# Appendix: The pure inverse-quartic tail in the threshold law of quantum reflection

## A.1 Premises and the threshold law

A particle of mass $m$ approaches a flat surface at $x=0$ in an attractive potential $V(x)$ that depends on the distance $x>0$ and not on the lateral position. The motion along the surface then separates. For a beam of speed $v$ at a grazing angle $\theta$, measured from the surface plane, the normal wave number is $k=mv\sin\theta/\hbar$, and the normal motion obeys

$$
\frac{d^2\psi}{dx^2}+\left[k^2-\frac{2mV(x)}{\hbar^2}\right]\psi=0,\qquad \psi\to e^{-ikx}+r\,e^{ikx}\quad(x\to\infty). \tag{1}
$$

Full absorption means that for $x\to0$ the solution is a WKB wave running toward the surface, with no returning part. The sticking probability is the absorbed fraction of the flux, $S=1-|r|^2$.

If $V$ falls faster than $1/x^3$, the absorbed solution at zero energy can be normalised so that $\psi_0\to x-a$ at large $x$. This defines the complex scattering length $a$, and we write $b=-\operatorname{Im}a$. For $kx\ll1$ the asymptotic wave in (1) is $(1+r)-ik(1-r)x$. Requiring it to be proportional to $x-a$ gives $r=-1+2ika$ to first order in $k$, which is the content of the threshold law

$$
|r|=1-2kb+O(k^2),\qquad S=4kb+O(k^2). \tag{2}
$$

For $V=-C_4/x^4$ the zero-energy solution is

$$
\psi_0=x\,e^{i\beta_4/x},\qquad \beta_4=\frac{\sqrt{2mC_4}}{\hbar}. \tag{3}
$$

Its phase grows as $x$ decreases, so it runs toward the surface. At large $x$ it tends to $x+i\beta_4$. Hence $b=\beta_4$, and $S=4k\beta_4$ to first order in $k$.

The assumption examined here is that the potential keeps the form $-C_4/x^4$ all the way to the surface. Equation (2) does not use it, so dropping it changes the value of $b$ and preserves the linear dependence of $S$ on $k$. Full absorption is retained throughout.

## A.2 Where the assumption enters

Let the potential depart from the pure power on a length scale $\ell$:

$$
V(x)=-\frac{C_4}{x^4}\,F(s),\qquad s=\frac{\ell}{x},\qquad F(0)=1. \tag{4}
$$

We take $F$ to be smooth and positive for $s\ge0$. At large $s$ it is to behave, together with its derivatives, like a multiple of $s^{-\nu}$ with $0\le\nu<2$. The potential is then more singular than $1/x^2$ at the surface, so the WKB boundary condition remains defined.

Put $\psi_0=x\,u(s)$, and let primes denote derivatives with respect to $s$. Since $d^2\psi_0/dx^2=\ell^2u''/x^3$, the zero-energy equation becomes

$$
u''+\frac{F(s)}{\varepsilon^2}\,u=0,\qquad \varepsilon=\frac{\ell}{\beta_4}. \tag{5}
$$

The surface now lies at $s=\infty$, and absorption selects the wave running toward increasing $s$. Far from the surface, $\psi_0=u(0)\,x+\ell\,u'(0)+O(1/x)$, so $a=-\ell\,u'(0)/u(0)$. In terms of the scaled logarithmic derivative $w=\varepsilon u'/u$, the problem reads

$$
\varepsilon w'+w^2+F=0,\qquad a=-\beta_4\,w(0),\qquad b=\beta_4\operatorname{Im}w(0). \tag{6}
$$

For $F=1$ the absorbed solution is the constant $w=i$. This is where the assumption enters: it carries the value of $w$ fixed at the surface unchanged to $s=0$. For a varying $F$, the function $w$ evolves on the way, and $b/\beta_4$ depends on $\varepsilon$.

## A.3 The first correction

For $\varepsilon\to0$ the absorbed solution has the asymptotic WKB series $w=w_0+\varepsilon w_1+\varepsilon^2w_2+\dots$ Collecting powers of $\varepsilon$ in (6) gives $w_0^2=-F$ and

$$
2w_0w_n=-w_{n-1}'-\sum_{j=1}^{n-1}w_jw_{n-j}\qquad(n\ge1).
$$

Absorption fixes the sign of $w_0$, and the first three terms are

$$
w_0=i\sqrt F,\qquad w_1=-\frac{F'}{4F},\qquad w_2=i\,\frac{5F'^2-4FF''}{32\,F^{5/2}}.
$$

Because $w_0$ is imaginary, induction on the recurrence shows that the even terms are imaginary and the odd terms real. The series for $b$ therefore contains no odd power of $\varepsilon$. Evaluation at $s=0$ yields

$$
\operatorname{Re}a=\frac{\ell}{4}F'(0)+O(\beta_4\varepsilon^3),\qquad
\frac{b}{\beta_4}=1+\frac{5F'(0)^2-4F''(0)}{32}\,\varepsilon^2+O(\varepsilon^4). \tag{7}
$$

The first correction to the sticking is of second order in $\ell/\beta_4$. The first-order term amounts to a displacement of the tail. Expanding $-C_4/(x-d)^4$ reproduces the $x^{-5}$ term of (4) when $d=\ell F'(0)/4$. A translation by $d$ adds $d$ to $a$ and multiplies $r$ by $e^{-2ikd}$, which leaves $|r|$ unchanged. Accordingly, the combination $5F'(0)^2-4F''(0)$ vanishes for the displaced tail, whose profile is $F=(1-sd/\ell)^{-4}$.

## A.4 Crossover to an inverse-cube potential

Choose $F=1/(1+s)$, that is,

$$
V(x)=-\frac{C_4}{x^3(x+\ell)}. \tag{8}
$$

This potential tends to $-C_4/x^4$ for $x\gg\ell$ and to $-C_3/x^3$, with $C_3=C_4/\ell$, for $x\ll\ell$. With $F'(0)=-1$ and $F''(0)=2$, equation (7) gives

$$
\frac{b}{\beta_4}=1-\frac{3}{32}\,\varepsilon^2+O(\varepsilon^4). \tag{9}
$$

The coefficient depends on the shape of the crossover. The profile $F=(1+s^2)^{-1/2}$ has the same $C_3$ and $C_4$, but $F'(0)=0$ and $F''(0)=-1$, so its correction is $+\varepsilon^2/8$. The two limiting coefficients thus do not determine even the sign of the correction.

For the potential (8), equation (5) can be solved in closed form. Let $z=(2/\varepsilon)\sqrt{1+s}$, and let $H_n=J_n+iY_n$ be the Hankel functions of the first kind. The function $u=zH_1(z)$ has $u'=(2/\varepsilon^2)H_0(z)$ and $u''=-u/[\varepsilon^2(1+s)]$, so it solves (5). Its phase grows with $z$ at large $z$, as absorption requires. Thus $w(0)=H_0(z_0)/H_1(z_0)$ with $z_0=2/\varepsilon$. The Wronskian $J_1Y_0-J_0Y_1=2/(\pi z)$ then gives

$$
b=\frac{\ell}{\pi\left[J_1^2(2\beta_4/\ell)+Y_1^2(2\beta_4/\ell)\right]}. \tag{10}
$$

To compare (9) with (10) at finite $\varepsilon$, we use Nicholson's integral, valid for $z>0$,

$$
J_1^2(z)+Y_1^2(z)=\frac{8}{\pi^2}\int_0^\infty K_0(2z\sinh t)\cosh 2t\,dt,
$$

where $K_0$ is the modified Bessel function of the second kind. The substitution $\tau=2z_0\sinh t$ turns (10) into

$$
\frac{\beta_4}{b}=\frac{2}{\pi}\int_0^\infty K_0(\tau)\,g\!\left(\frac{\varepsilon\tau}{4}\right)d\tau,\qquad g(\sigma)=\frac{1+2\sigma^2}{\sqrt{1+\sigma^2}}.
$$

Squaring shows that $1<g<1+\tfrac32\sigma^2$ for $\sigma>0$. The function $K_0$ is positive, and the integrals of $K_0$ and of $\tau^2K_0$ over positive $\tau$ both equal $\pi/2$. It follows that $1<\beta_4/b<1+3\varepsilon^2/32$, and hence

$$
1-\frac{3}{32}\,\varepsilon^2<\frac{b}{\beta_4}<1\qquad(\varepsilon>0). \tag{11}
$$

For the potential (8), the crossover lowers the threshold sticking at every $\ell$, and the first correction is an upper bound on the size of the reduction.

## A.5 Size for a hydrogen beam on a silica plate

We model the $\mathrm{H_2}$ molecule as a structureless particle of mass 2.016 amu and the silica plate as a flat, fully absorbing surface with the potential (8). The assumed parameters are $C_4$ = 10 meV nm⁴ and $\ell$ = 30 nm, which imply $C_3$ = 0.333 meV nm³. All results below belong to this model.

The tail length is $\beta_4$ = 31.1 nm, so that $\varepsilon$ = 0.966. The first correction (9) lowers $b$ by 8.7 %. The closed form (10) gives $b$ = 28.9 nm, a reduction of 7.1 %. The table repeats the comparison for three further assumed values of $\ell$ at the same $C_4$.

| $\ell$ (nm) | $\varepsilon$ | Change of $b$ from (9) (%) | Change of $b$ from (10) (%) |
|---|---|---|---|
| 10 | 0.322 | -0.97 | -0.94 |
| 20 | 0.644 | -3.89 | -3.48 |
| 30 | 0.966 | -8.75 | -7.07 |
| 50 | 1.61 | -24.30 | -15.56 |

In each row the first correction overstates the reduction, in agreement with (11).

The bounds (11) place the closed form (10) between the first correction (9) and the pure-tail value $b=\beta_4$. The figure shows all three as $b/\beta_4$ against $\varepsilon$, the only parameter on which this ratio depends for the potential (8), and marks the model value $\varepsilon$ = 0.966. The first correction follows the closed form closely at small $\varepsilon$, but falls increasingly far below it once $\ell$ becomes comparable to $\beta_4$.

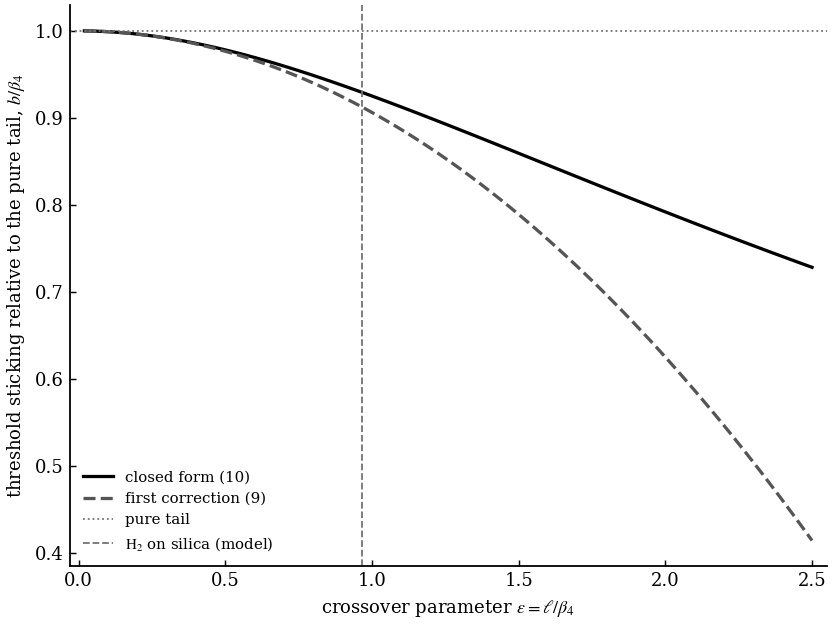

Take a beam with $v$ = 300 m/s at $\theta$ = 20 µrad. Then $k$ = 1.90 × 10⁻⁴ nm⁻¹ and $k\beta_4$ = 0.00592. To first order in $k$, the pure tail gives a sticking probability $4k\beta_4$ = 0.0237, whereas the crossover at $\ell$ = 30 nm gives $4kb$ = 0.0220. Their ratio $b/\beta_4$ is independent of the speed and the angle, so the same relative correction applies to the slope of $S$ against $\theta$ at threshold.

If that slope is interpreted with the pure-tail relation $b=\beta_4$, it yields an apparent coefficient

$$
C_4^{\mathrm{app}}=\frac{\hbar^2b^2}{2m}=C_4\left(\frac{b}{\beta_4}\right)^2 .
$$

In the model this is 8.64 meV nm⁴, which lies 13.6 % below the coefficient of the actual tail of (8).